# Data-dependent bitline capacitance in a folded array

In a folded array the two bitlines served by one sense amplifier run side by side. Without twists, each line keeps the same two neighbours along its whole length: its *partner* on one side, and a line of the next pair, its *outer neighbour*, on the other. The capacitance that the amplifier drives follows from four premises.

- There are $N$ pairs, with $N$ even. Pair $k$ consists of lines $2k$ and $2k+1$. The array is closed into a ring, line $2N$ being line $0$, so that it has no edge.
- Each line has a constant capacitance $C_g>0$ to ground and a constant capacitance $C_c>0$ to each adjacent line. "Ground" stands for all nodes held at fixed potential. Lines farther apart are uncoupled.
- Each line is an equipotential. Problem 6 replaces this premise.
- The voltage $v_j$ of line $j$ is measured from the precharge level $V_{DD}/2$, and its charge $Q_j$ from the state with all lines at that level. A dot denotes a time derivative.

## Problem 1. One line between two moving neighbours

Define the effective capacitance of line $j$ as the current fed into it divided by its rate of change of voltage, $C_{\mathrm{eff},j}=\dot Q_j/\dot v_j$. Express it through the motion of the neighbours.

> **Predict.** A neighbour falls as fast as line $j$ rises. How many times does the capacitor between them count?

**Solution.** Add the charges on the three capacitors attached to the line:

$$Q_j=C_gv_j+C_c(v_j-v_{j-1})+C_c(v_j-v_{j+1}). \tag{1}$$

Differentiate and divide by $\dot v_j$, taken to be nonzero:

$$C_{\mathrm{eff},j}=C_g+C_c\left(1-\frac{\dot v_{j-1}}{\dot v_j}\right)+C_c\left(1-\frac{\dot v_{j+1}}{\dot v_j}\right). \tag{2}$$

A neighbour that moves with the line at the same rate contributes nothing, because the voltage across the shared capacitor stays constant. A neighbour at rest contributes $C_c$. A neighbour that moves against the line at the same rate contributes $2C_c$, because the voltage across the capacitor changes twice as fast as $v_j$.

## Problem 2. Folded pairs amplified symmetrically and together

Describe the data by $s_k=+1$ if line $2k$ goes high and $s_k=-1$ if it goes low. Let all pairs follow one rising waveform $u(t)$:

$$v_{2k}=s_ku(t),\qquad v_{2k+1}=-s_ku(t). \tag{3}$$

"Symmetrically" means that partners move equally and oppositely, and "together" means that $u(t)$ is common to all pairs. Find the effective capacitance of each line and the patterns that give its extremes.

> **Predict.** Which loads the amplifiers more, the same data in all pairs or data that alternate from pair to pair?

**Solution.** By (3) the partner moves against the line for either value of $s_k$, so it contributes $2C_c$.

The outer neighbour of line $2k$ is line $2k-1$, whose voltage is $-s_{k-1}u$. The ratio of the two rates is $-s_{k-1}s_k$, so by (2) this neighbour contributes $C_c(1+s_{k-1}s_k)$. In the same way, line $2k+2$ contributes $C_c(1+s_ks_{k+1})$ to line $2k+1$. The totals are

$$\begin{aligned}C_{\mathrm{eff},2k}&=C_g+(3+s_{k-1}s_k)\,C_c,\\ C_{\mathrm{eff},2k+1}&=C_g+(3+s_ks_{k+1})\,C_c.\end{aligned} \tag{4}$$

Each product of signs is $+1$ or $-1$, which gives the central result:

$$\boxed{\begin{aligned}C_-&=C_g+2C_c&&\text{outer neighbour moves with the line,}\\ C_+&=C_g+4C_c&&\text{outer neighbour moves against it.}\end{aligned}} \tag{5}$$

Reversing all signs leaves (4) unchanged, so four cases cover every surrounding of a pair.

| $s_{k-1},s_k,s_{k+1}$ | Line $2k$ | Line $2k+1$ |
|---|---|---|
| $+,+,+$ | $C_g+4C_c$ | $C_g+4C_c$ |
| $+,+,-$ | $C_g+4C_c$ | $C_g+2C_c$ |
| $-,+,+$ | $C_g+2C_c$ | $C_g+4C_c$ |
| $-,+,-$ | $C_g+2C_c$ | $C_g+2C_c$ |

The *solid* pattern, with all $s_k$ equal, moves the lines as $(+\,-)(+\,-)(+\,-)\dots$ Each line is opposed on both sides and has the larger load $C_+$. The *alternating* pattern moves them as $(+\,-)(-\,+)(+\,-)\dots$ Facing lines of adjacent pairs travel together, and each line has the smaller load $C_-$. The ratio

$$\frac{C_+}{C_-}=1+\frac{2C_c}{C_g+2C_c} \tag{6}$$

lies between 1 and 2, and it rises with $C_c/C_g$.

## Problem 3. The energy drawn from the supply

Let the motion (3) run from $u=0$ to $u=V_{DD}/2$. The supply at $V_{DD}$ delivers the charge of the rising lines, the falling lines discharge to the lower rail, and no current passes straight from rail to rail. Find the supply energy per pair for an arbitrary pattern.

> **Predict.** Does the answer depend on the number of pairs with $s_k=+1$, or on how they are arranged?

**Solution.** Each pair has one rising line, which takes the charge $C_{\mathrm{eff}}V_{DD}/2$. Give each of these $N$ lines the base value $C_g+2C_c$, and then count the additions.

The ring has $N$ boundaries between pairs. Let $f$ be the fraction of them with $s_k=s_{k+1}$. At such a boundary the two facing lines move oppositely, so one of them is a rising line, and it carries an additional $2C_c$. At the other boundaries the facing lines have the base value. The supply therefore delivers

$$Q_{\mathrm{sup}}=\frac{V_{DD}}{2}\left[N(C_g+2C_c)+2fNC_c\right].$$

Its energy is $V_{DD}Q_{\mathrm{sup}}$, which per pair is

$$E=\frac{V_{DD}^2}{2}\left[C_g+2(1+f)C_c\right]. \tag{7}$$

The arrangement enters through $f$. The bracket runs from $C_-$ for alternating data ($f=0$) to $C_+$ for solid data ($f=1$). For independent data with both signs equally likely, the mean of $f$ is $1/2$ and the mean of the bracket is $C_g+3C_c$.

## Problem 4. Letting the amplifiers set the motion

In the two middle rows of the table the partners have unequal loads, so the motion (3) demands unequal currents. Drop (3), and model each amplifier as a linear cross-coupled latch with transconductance $g>0$, feeding the currents

$$I_{2k}=-g\,v_{2k+1},\qquad I_{2k+1}=-g\,v_{2k}. \tag{8}$$

All latches are identical and are switched on together. Find the time constants of the growing modes.

> **Predict.** Can a mode that lacks the symmetry (3) behave as if its capacitance lay outside the range from $C_-$ to $C_+$?

**Solution.** Write $A=C_g+2C_c$. The ring is unchanged by a shift of one pair, so try

$$v_{2k}=a\,e^{ik\theta+t/\tau},\qquad v_{2k+1}=b\,e^{ik\theta+t/\tau},$$

where $\theta$ is a multiple of $2\pi/N$ and real parts give the voltages. Define the modal capacitance $K=g\tau$. With (1) and (8), the equations $\dot Q_j=I_j$ become

$$\begin{aligned}Aa+\left[K-C_c(1+e^{-i\theta})\right]b&=0,\\ \left[K-C_c(1+e^{i\theta})\right]a+Ab&=0.\end{aligned}$$

A nonzero solution requires a vanishing determinant:

$$\left[K-C_c(1+\cos\theta)\right]^2+C_c^2\sin^2\theta=A^2.$$

With $S=\sqrt{A^2-C_c^2\sin^2\theta}$, the roots are $K=C_c(1+\cos\theta)\pm S$. Because $A>2C_c$,

$$S^2-C_c^2(1+\cos\theta)^2=A^2-2C_c^2(1+\cos\theta)>0.$$

The lower root is therefore negative and describes a decaying mode. The growing mode has

$$K(\theta)=C_c(1+\cos\theta)+\sqrt{A^2-C_c^2\sin^2\theta}. \tag{9}$$

> **Predict.** Which data patterns belong to $\theta=0$ and $\theta=\pi$, and what should (9) give there?

At $\theta=0$ all pairs move alike, and $K=C_g+4C_c$. At $\theta=\pi$ successive pairs have opposite signs, and $K=C_g+2C_c$. The first of the two amplitude equations gives

$$b=-\frac{Aa}{S+iC_c\sin\theta},$$

so $b=-a$ in both cases: the latches themselves produce the symmetric motion (3) in these two modes. Between them,

$$\frac{dK}{d\theta}=-C_c\sin\theta\left(1+\frac{C_c\cos\theta}{S}\right).$$

The bracket is positive, since $S^2-C_c^2\cos^2\theta=A^2-C_c^2>0$. Hence $K$ falls steadily as $\theta$ goes from $0$ to $\pi$. It is also even in $\theta$, so every growing mode satisfies

$$\frac{C_g+2C_c}{g}\le\tau\le\frac{C_g+4C_c}{g}. \tag{10}$$

## Problem 5. The starting signal and the sensing time

A wordline connects a cell of capacitance $C_s$, charged to $s_kV_{DD}/2$ relative to the precharge level, to each floating line $2k$. A reference cell of the same capacitance, at the precharge level, is connected to each line $2k+1$. The access transistors act as closed switches and stay closed. Both lines then have

$$C_g=C_b+C_s,$$

where $C_b$ is the ground capacitance of the line without a cell. After charge sharing the latches are switched on at $t=0$. For the solid and alternating patterns, find the starting difference between partners and the time at which it reaches a larger value $D$. Take (8) to hold up to that time.

> **Predict.** Is the ratio of the two sensing times equal to $C_+/C_-$, smaller or larger?

**Solution.** In both patterns $\sigma=s_ks_{k+1}$ is the same at every boundary: $+1$ for solid and $-1$ for alternating data. Put $v_{2k}=s_ka$ and $v_{2k+1}=s_kb$, now with real $a(t)$ and $b(t)$. Equation (1) gives

$$\begin{aligned}Q_{2k}&=s_k\left[Aa-(1+\sigma)C_cb\right],\\ Q_{2k+1}&=s_k\left[Ab-(1+\sigma)C_ca\right].\end{aligned}$$

Subtract, and write $d=a-b$:

$$Q_{2k}-Q_{2k+1}=s_kC_\sigma d,\qquad C_\sigma=C_g+(3+\sigma)C_c. \tag{11}$$

The two values of $C_\sigma$ are the $C_+$ and $C_-$ of (5). The sum $a+b$ has dropped out, so (11) holds even when the pair starts asymmetrically.

Charge sharing conserves the total charge of each line and its cell. Thus $Q_{2k}=s_kq_0$ and $Q_{2k+1}=0$, with $q_0=C_sV_{DD}/2$, and the starting signal is

$$d_0=\frac{q_0}{C_\sigma}. \tag{12}$$

By (8), the latch currents differ by $I_{2k}-I_{2k+1}=s_kg\,d$. The time derivative of (11) then gives $C_\sigma\dot d=g\,d$, so that

$$d(t)=d_0\,e^{gt/C_\sigma},\qquad t_\sigma=\frac{C_\sigma}{g}\ln\frac{DC_\sigma}{q_0}, \tag{13}$$

where $t_\sigma$ is the time at which $d=D$. The solid pattern starts from a smaller signal and also grows more slowly. Both logarithms are positive and the one for $C_+$ is the larger, so $t_+/t_->C_+/C_-$.

## Problem 6. Lines with resistance

Give each line a total resistance $R$, and let $R$, $C_g$ and $C_c$ be spread uniformly along it. Let $\xi$ be the distance from the latch divided by the line length. The end at $\xi=1$ is open. Find the time constant of the growing mode for the solid and alternating patterns.

> **Predict.** Does resistance lengthen or shorten this time constant? Does it change the ratio between the two patterns?

**Solution.** The current along line $j$, directed away from the latch, is $-R^{-1}\,\partial v_j/\partial\xi$. Equation (1), with the local voltages, now gives the charge per unit $\xi$. Charge conservation reads

$$\frac{\partial Q_j}{\partial t}=\frac1R\frac{\partial^2v_j}{\partial\xi^2}.$$

Subtract the equations of two partners and use (11):

$$RC_\sigma\frac{\partial d}{\partial t}=\frac{\partial^2d}{\partial\xi^2}.$$

The open end requires $\partial d/\partial\xi=0$ at $\xi=1$. The latch requires $-R^{-1}\,\partial d/\partial\xi=g\,d$ at $\xi=0$. The function

$$d\propto\cosh\left[\kappa(1-\xi)\right]e^{t/\tau_R}$$

meets the first condition, and it solves the differential equation if $\tau_R=RC_\sigma/\kappa^2$. The condition at the latch fixes $\kappa$, and eliminating $R$ gives the time constant:

$$\kappa\tanh\kappa=gR,\qquad \tau_R=\frac{C_\sigma}{g}\,\frac{\tanh\kappa}{\kappa}. \tag{14}$$

The function $\kappa\tanh\kappa$ rises steadily from zero without bound, so there is one positive root. This root contains no capacitance and is the same for both patterns. The ratio of their time constants therefore remains $C_+/C_-$.

Since $\tanh\kappa<\kappa$, resistance shortens the time constant of the mode. The latch drives less charge for a given voltage at its own terminals, because the rest of the line swings less. At the open end the amplitude is $1/\cosh\kappa$ times that at the latch. As $R\to0$, (14) returns to $\tau_R=C_\sigma/g$.

## Problem 7. A trench-capacitor DRAM with polycide bitlines

Consider a model array with trench storage capacitors and untwisted folded bitlines of polycide, that is, polysilicon capped with a silicide. Each trench is represented by $C_s$, with its other electrode at fixed potential, and the cells are connected as in Problem 5. The model takes $C_c$ to be the parallel-plate capacitance between facing sidewalls. The supply is given as 3 V. All parameters in the following table are assumed, so the results are those of the model.

| Assumed parameter | Value |
|---|---|
| Bitline length $L$ | 300 µm |
| Bitline width $w$ | 0.3 µm |
| Height $h$ of the polycide stack | 0.4 µm |
| Gap $\ell$ between lines | 0.3 µm |
| Relative permittivity $\varepsilon_r$ in the gap | 4 |
| Sheet resistance $R_\square$ of the stack | 3 Ω per square |
| Line capacitance to ground $C_b$ | 100 fF |
| Trench capacitance $C_s$ | 30 fF |
| Latch transconductance $g$ | 100 µA/V |
| Target difference $D$ | 1 V |

(a) For equipotential lines, find the effective capacitance, supply energy, starting signal, time constant and sensing time of the two extreme patterns. (b) Find the time constants with line resistance. (c) Find $C_+/C_-$ when the gap is halved at fixed $C_g$.

> **Predict.** The latch outputs are read at the moment when alternating data reach $D$. Have solid data reached it too?

**Solution.** (a) With $\varepsilon_0$ the vacuum permittivity, the coupling capacitance is $C_c=\varepsilon_r\varepsilon_0hL/\ell$ = 14.2 fF. The ground capacitance is $C_g=C_b+C_s$ = 130 fF, and the signal charge is $q_0=C_sV_{DD}/2$ = 45 fC. Equations (5), (7), (12) and (13) give these values.

| Quantity | Alternating data | Solid data |
|---|---|---|
| Outer neighbours move | with the line | against the line |
| Effective capacitance per line | 158 fF | 187 fF |
| Supply energy per pair, for the swing of Problem 3 | 713 fJ | 840 fJ |
| Starting signal $d_0$ | 284 mV | 241 mV |
| Time constant $C_\sigma/g$ | 1.58 ns | 1.87 ns |
| Sensing time $t_\sigma$ | 1.99 ns | 2.66 ns |

Solid data raise the capacitance by 18 % and the sensing time by 33 %. At the moment when alternating data reach $D$, (13) puts the difference for solid data at 0.70 V, short of the target. A reading time that serves both patterns must come at least 0.66 ns later.

How far do solid data fall behind during sensing? The plot shows $d(t)$ from (13) for equipotential lines with $C_g$ = 130 fF, $C_c$ = 14.2 fF and $g$ = 100 µA/V, continued above $D$ as if (8) still held. Solid data start lower, at 241 mV against 284 mV, and grow with the longer time constant, so they reach $D$ at $t_+$ = 2.66 ns, whereas alternating data reach it at $t_-$ = 1.99 ns.

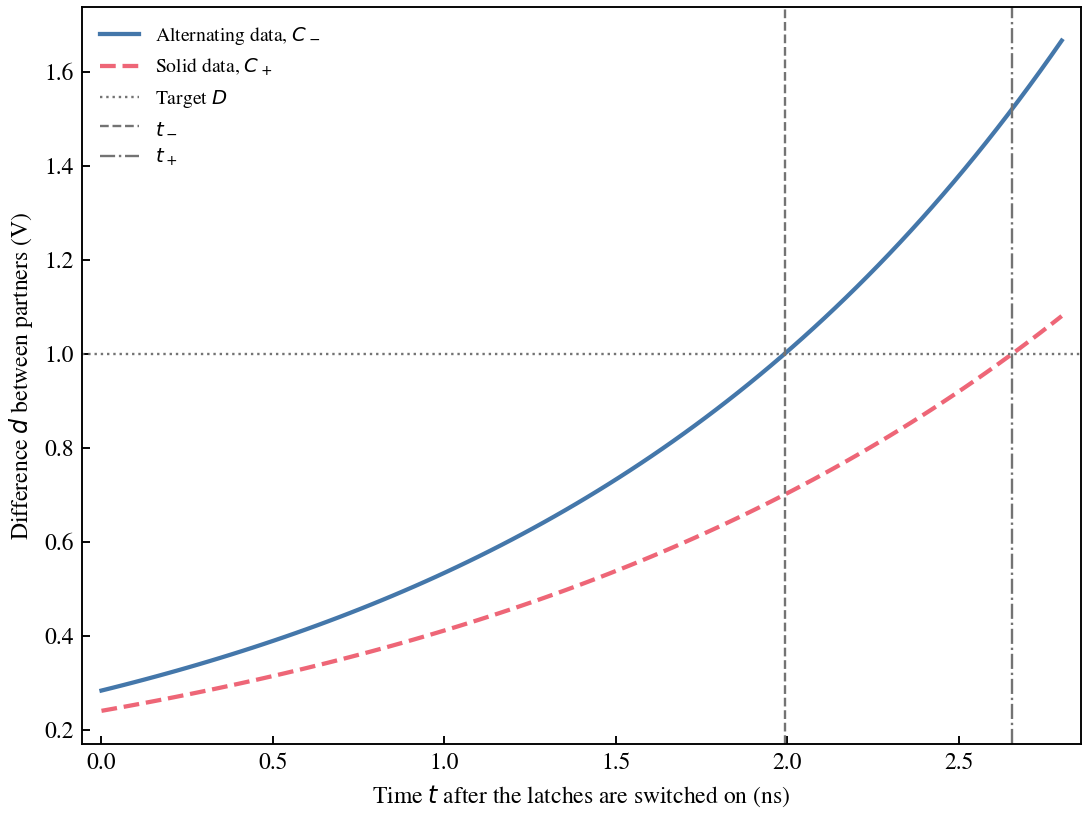

(b) The line resistance is $R=R_\square L/w$ = 3.0 kΩ, so $gR$ = 0.30. The root of (14) is $\kappa$ = 0.577, and $\tanh\kappa/\kappa$ = 0.902. The time constants become 1.43 ns for alternating data and 1.68 ns for solid data. In both modes the open end carries 0.854 times the difference at the latch.

(c) Halving the gap doubles $C_c$ to 28.3 fF. The effective capacitance per line then ranges from $C_g+2C_c$ = 187 fF, with the outer neighbours moving with the line, to $C_g+4C_c$ = 243 fF, with them moving against it. By (6) and (14), the ratio of the capacitances, which is also the ratio of the two time constants, rises from 1.18 to 1.30.